# Stability of equal valley filling

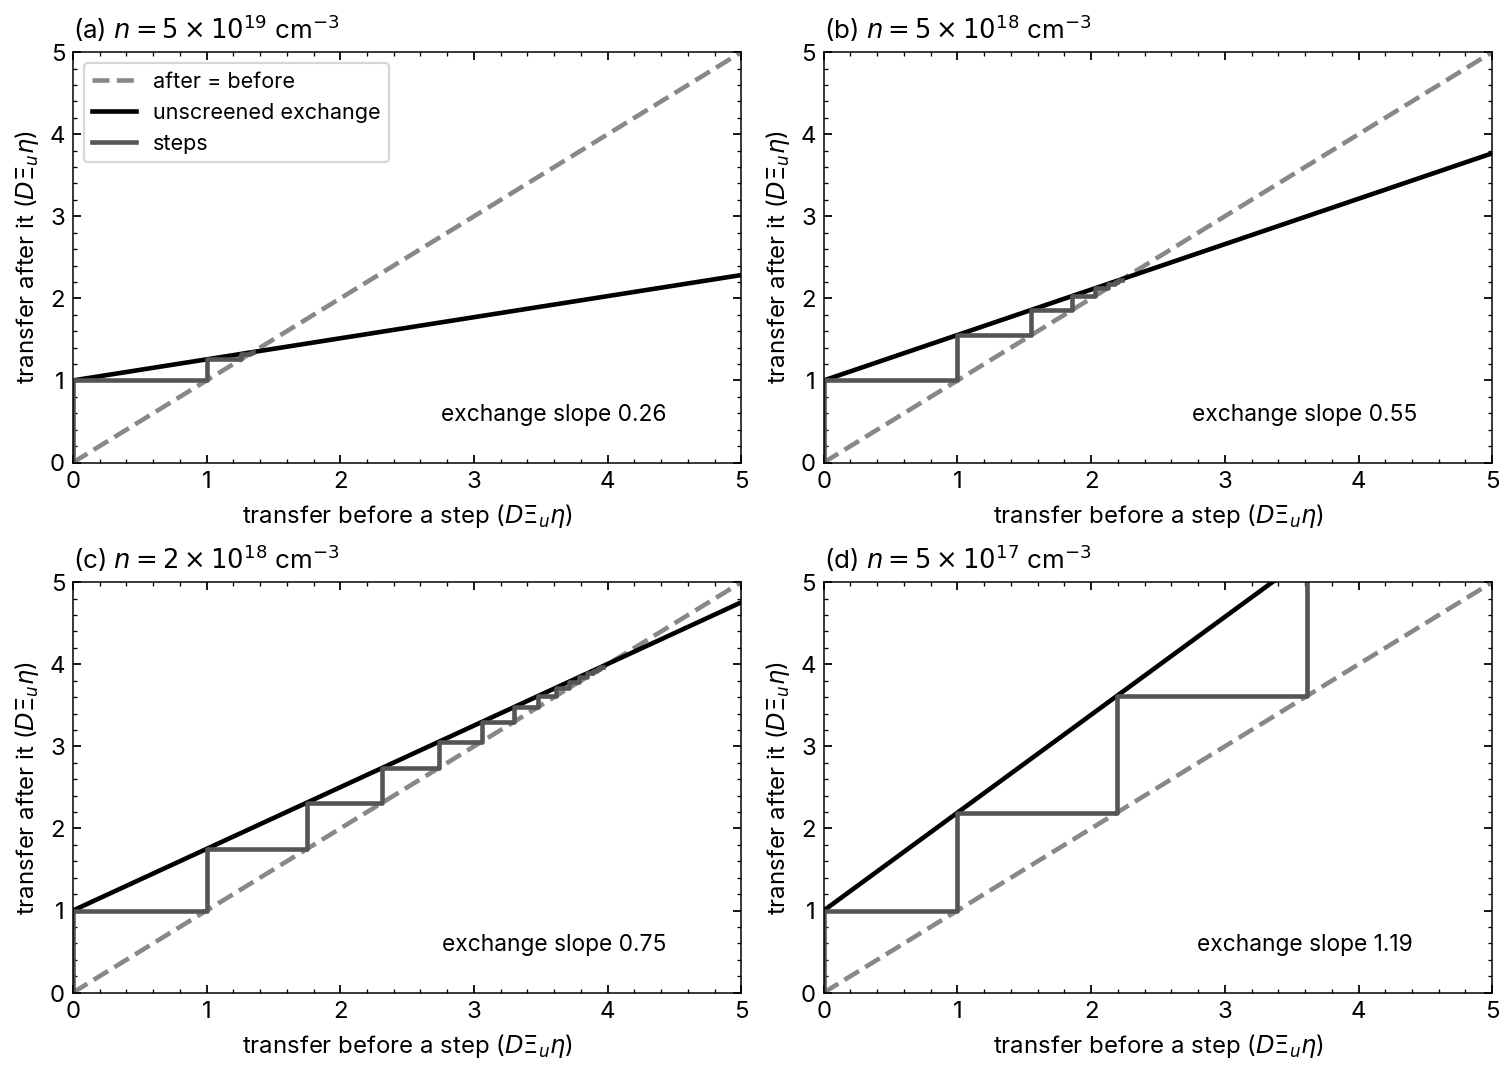

**Exercise**

Silicon's conduction electrons fill six equivalent valleys. A shear strain $\eta$ moves electrons between them. The panels show a zero-temperature model with unscreened exchange within each valley. Each step recalculates the transfer using the exchange shift from the previous one. The unit $D\Xi_u\eta$ is the transfer without exchange: $D$ is one valley's density response to chemical potential, $\Xi_u$ the deformation potential.

Remove the strain, but leave a tiny transfer. In which panels does equal filling recover, and why? Estimate the density $n_c$ where this changes, given that the exchange slope scales as $n^{-1/3}$.

**Solution**

Without strain, the black line keeps its slope $x$ but passes through the origin. Each step therefore multiplies the leftover transfer by $x$. It dies out in (a)–(c), where the black line is flatter than the dashed one, and grows in (d).

The cause is an energy balance. Unequal filling costs kinetic energy with curvature $1/D\propto n^{-1/3}$; exchange lowers this curvature by $x/D\propto n^{-2/3}$. Dilution increases both terms, but the exchange term grows faster, so exchange eventually wins.

Setting $x=1$ and scaling from (c),

$$n_c\approx 2\times10^{18}\,(0.75)^3\approx8\times10^{17}\ \mathrm{cm^{-3}}.$$

Screening strongly weakens exchange, so this threshold belongs to the model, not to real silicon.